\section*{Mist carry-over floor of a recirculating scrubber}

\begin{quote}
A scrubber washes hydrogen fluoride out of a chamber-clean exhaust with recirculated liquor. A fraction $P_0$ of the inlet fluoride escapes as gas. Captured fluoride leaves the steady liquor only by the blowdown $B$ and the entrained mist $M$. The total penetration is then
\begin{equation}
P = P_0 + (1-P_0)\,m, \qquad m = \frac{M}{B+M}, \label{eq:P}
\end{equation}
and extra packing cannot bring $P$ below $m$.
\end{quote}

\paragraph{Beside ``steady liquor''.} Let $\Phi$ be the inlet rate of fluoride in moles per time, and $c$ the fluoride concentration of the well-mixed liquor, whatever the dissolved form. The make-up liquid is free of fluoride, nothing precipitates, and $B$ and $M$ are volume flows of liquor. Capture balances removal:
\begin{equation}
(1-P_0)\Phi = (B+M)\,c
\quad\Longrightarrow\quad
c=\frac{(1-P_0)\Phi}{B+M}. \label{eq:c}
\end{equation}
The stack emits $P_0\Phi$ as gas and $Mc$ as mist. Division of the sum by $\Phi$ gives \eqref{eq:P}.

\paragraph{Beside ``recirculated''.} The pump rate does not appear in \eqref{eq:P}. To see why, follow one captured fluoride ion in a liquor volume $V$. Per unit time it leaves with probability $B/V$ by blowdown and $M/V$ by mist. It is still in the liquor after a time $t$ with probability $e^{-(B+M)t/V}$, so its chance of ending in the stack is
\begin{equation}
\int_0^\infty \frac{M}{V}\,e^{-(B+M)t/V}\,dt=\frac{M}{B+M}=m .
\end{equation}
At given $B$, $M$ and $P_0$, more trips around the loop do not alter how the two exits share the fluoride.

\paragraph{Beside ``entrained mist''.} $M$ counts the drops that leave the stack. Drops caught by the demister drain back and do not count. A drop may lose water on its way out; its fluoride is taken to stay in it. $M$ is therefore the volume the drops had as liquor, before drying.

\paragraph{Beside ``cannot bring $P$ below $m$''.} The floor belongs to the total, not to the mist term. Rearranged, \eqref{eq:P} reads
\begin{equation}
P = m + (1-m)P_0 . \label{eq:floor}
\end{equation}
As $P_0$ falls to zero, $P$ falls to $m$, while the mist term $(1-P_0)m$ \emph{rises} to $m$. Each additional mole captured from the gas sends $m$ moles back out as mist, and the net gain is $1-m$ moles.

\subsection*{The question}

To save water, a fab cuts the blowdown by a factor of five. The model scrubber has these assumed values: normal blowdown 25 cm$^3$/s, mist 0.1 cm$^3$/s, gas escape $P_0=$ 0.01, inlet fluoride 0.0005 mol/s, liquor volume 0.05 m$^3$ and evaporation 4 cm$^3$/s. Subscripts $n$ and $s$ mark normal and water-saving mode. In which direction, and how far, does $P$ move
\begin{enumerate}
\item when the blowdown is cut;
\item when, in water-saving mode, the packing height is doubled;
\item when, in that mode, a better demister cuts $M$ by a factor of five;
\item when, in that mode, the inlet load is doubled;
\item when, in that mode, evaporation rises by 1 cm$^3$/s?
\end{enumerate}
Each change is made alone, and steady states are compared. $P_0$ is held fixed except in change 2.

\paragraph{Change 1: the blowdown is cut.}
\emph{Reasoning.} The mist flow stays the same, but each drop carries more fluoride, because the same capture must leave through a smaller total outflow. $P$ rises. The mist term grows by less than five, since the outflow $B+M$ contains a part that was not cut. The gas term does not grow at all, so $P$ grows by a still smaller factor.

\emph{Calculation.} The ratio of the mist terms, which is also the ratio of the concentrations, is
\begin{equation}
\frac{m_s}{m_n}=\frac{B_n+M}{B_n/5+M}=\frac{5(B_n+M)}{B_n+5M}<5 . \label{eq:ratio}
\end{equation}
Here it equals 4.92. The floor $m$ moves from 0.398 \% to 1.96 \%, and $P$ from 1.39 \% to 2.94 \%, a factor of 2.11.

\paragraph{Beside change 1: which term leads?} The gas and mist terms are equal when $P_0(B+M)=(1-P_0)M$, that is, at
\begin{equation}
B_\times = M\,\frac{1-2P_0}{P_0}, \qquad P_0<\tfrac12 .
\end{equation}
In the model $B_\times$ is 9.80 cm$^3$/s, which lies between the two blowdowns. In normal mode the gas term is the larger one; in water-saving mode it is the mist term.

\paragraph{Beside change 1: is $P_0$ free to stay fixed?} Suppose instead that a more concentrated liquor lets more gas through, so that $P_0(c)$ is continuous and does not decrease with $c$. In the balance $(B+M)c=(1-P_0(c))\Phi$ the left side increases with $c$ and the right side does not. A smaller $B$ therefore still gives a larger $c$, and $P_0$ does not fall. By \eqref{eq:floor}, $P$ increases with $P_0$ at fixed $m<1$. The sign of the response is kept, and the rise calculated with fixed $P_0$ is a lower bound.

\paragraph{Change 2: the packing height is doubled.}
\emph{Reasoning.} More gas is captured, so $P$ falls. It cannot fall below $m_s$, and the mist term even grows a little with the extra capture.

\emph{Calculation.} Let each thin layer of packing absorb a fixed fraction of the gas that reaches it, with no return of gas from the liquor. For height $z$ and absorption coefficient $k$, $P_0=e^{-kz}$, and double the height squares $P_0$:
\begin{equation}
P = P_0^2+(1-P_0^2)\,m_s .
\end{equation}
The gas term drops by a factor of 100, yet $P$ goes from 2.94 \% to 1.97 \%, a factor of 1.49. The same packing added in normal mode would lower $P$ by a factor of 3.41.

\paragraph{Beside change 2: can packing undo the saving?} Even unlimited height leaves $P=m_s$. The old penetration $P_n$ is out of reach whenever
\begin{equation}
m_s > P_0+(1-P_0)\,m_n ,
\end{equation}
where $P_0$ is the value for the original packing. The model meets this condition: 1.96 \% exceeds 1.39 \%. In this scrubber no amount of packing compensates for the cut in blowdown.

How close can added packing bring the water-saving mode to the old penetration? The figure shows the steady $P$ against packing height for blowdowns of 25 cm$^3$/s and 5 cm$^3$/s, with the mist flow fixed at 0.1 cm$^3$/s and a gas escape of 0.01 at the original height. The water-saving curve levels off at its floor $m_s$ and stays above $P_n$, while the normal curve falls from $P_n$ towards a lower floor of its own.

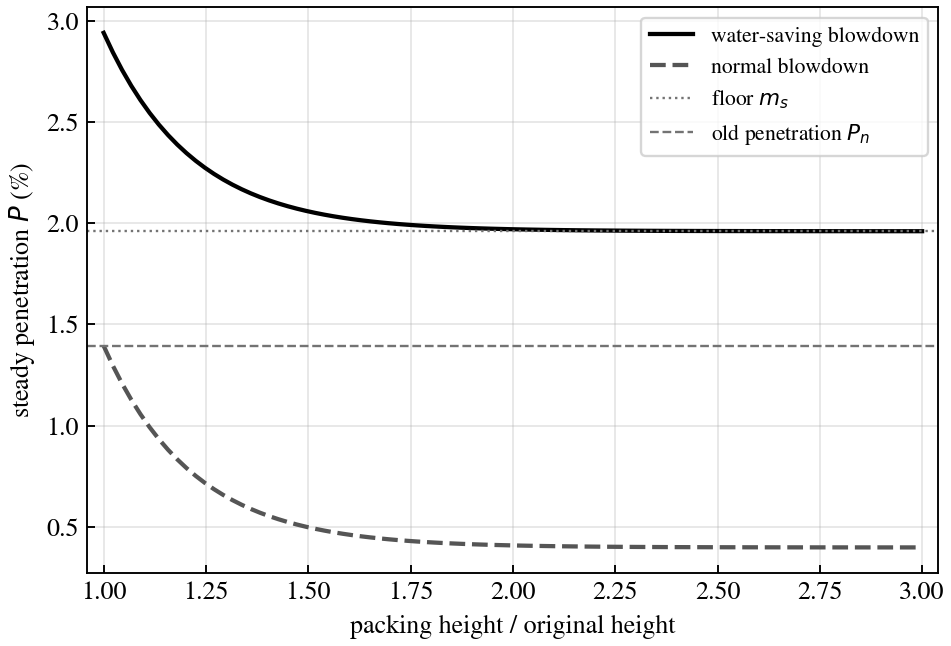

\paragraph{Change 3: a better demister cuts $M$ by five.}
\emph{Reasoning.} $P$ falls. The floor depends on $B$ and $M$ through their ratio alone. If both are divided by five, the two exits share the fluoride as before, and the old penetration must return.

\emph{Calculation.}
\begin{equation}
\frac{M/5}{B_n/5+M/5}=\frac{M}{B_n+M}=m_n .
\end{equation}
$P$ returns from 2.94 \% to 1.39 \%. The liquor does not return to its old state: the whole outflow is now one fifth of the normal one, so by \eqref{eq:c} the concentration is five times the normal value. The drops are more concentrated, and their total volume is smaller by the same factor.

\paragraph{Change 4: the inlet load is doubled.}
\emph{Reasoning.} Everything in the balance is proportional to $\Phi$. The emission doubles, and the penetration, being a ratio, does not move.

\emph{Calculation.} By \eqref{eq:c}, $c$ goes from 97.1 to 194 mol/m$^3$. The gas emission $P_0\Phi$ and the mist emission $Mc$ both double, and $P$ stays at 2.94 \%. An unchanged penetration is thus no sign of an unchanged emission.

\paragraph{Change 5: evaporation rises.}
\emph{Reasoning.} Water vapour carries no fluoride, so evaporation is not an exit in \eqref{eq:c}. The answer depends on what the water control holds fixed. If $B$ is fixed and the make-up replaces the vapour, $P$ does not move. If the make-up is fixed and the blowdown is the overflow, each additional volume evaporated is missing from the blowdown, and $P$ rises.

\emph{Calculation.} With make-up $W$ and evaporation $E$, and with volumes taken as additive, the steady volume balance is $W=B+M+E$. Hence
\begin{equation}
m=\frac{M}{W-E}, \qquad W-E>M . \label{eq:evap}
\end{equation}
With $W$ fixed at its water-saving value of 9.10 cm$^3$/s, the blowdown falls to 4 cm$^3$/s, and $P$ rises from 2.94 \% to 3.41 \%.

\paragraph{Beside change 5: how much water is saved?} The same balance shows that a fivefold cut in blowdown is not a fivefold cut in make-up. At equal $M$ and $E$, the make-up falls from 29.1 to 9.10 cm$^3$/s, a factor of 3.20.

\subsection*{When the response appears}

\paragraph{Beside ``steady'', once more.} At the moment of the cut in change 1 the liquor still has its old concentration, and $P$ has not moved. With $V$ held constant, the liquor obeys
\begin{equation}
V\frac{dc}{dt}=(1-P_0)\Phi-(B_s+M)\,c .
\end{equation}
Let $P(t)$ denote the stack emission at time $t$ divided by the constant inlet rate. It is $P_0+Mc(t)/\Phi$, and the solution that starts from the normal steady state is
\begin{equation}
P(t)=P_s-(P_s-P_n)\,e^{-t/\tau_s},\qquad \tau_s=\frac{V}{B_s+M}. \label{eq:time}
\end{equation}
The time constant is 9800 s, against 1990 s at normal blowdown. It has grown by the ratio in \eqref{eq:ratio}. After one $\tau_s$, $P$ has reached 2.37 \%. A stack reading taken right after the cut would show no effect of it, although the steady penetration has already been set to a higher value.

\subsection*{The answers side by side}

\begin{center}
\begin{tabular}{lll}
Change & Sign & Steady $P$ before and after (\%)\\ \hline
1. Blowdown cut by five & up & 1.39, 2.94\\
2. Packing doubled & down & 2.94, 1.97\\
3. Mist cut by five & down & 2.94, 1.39\\
4. Inlet load doubled & none & 2.94, 2.94\\
5. More evaporation, fixed $B$ & none & 2.94, 2.94\\
\phantom{5. }More evaporation, fixed $W$ & up & 2.94, 3.41
\end{tabular}
\end{center}

By \eqref{eq:P}, a change that alters neither $P_0$ nor the ratio $M/B$ leaves the steady penetration where it was.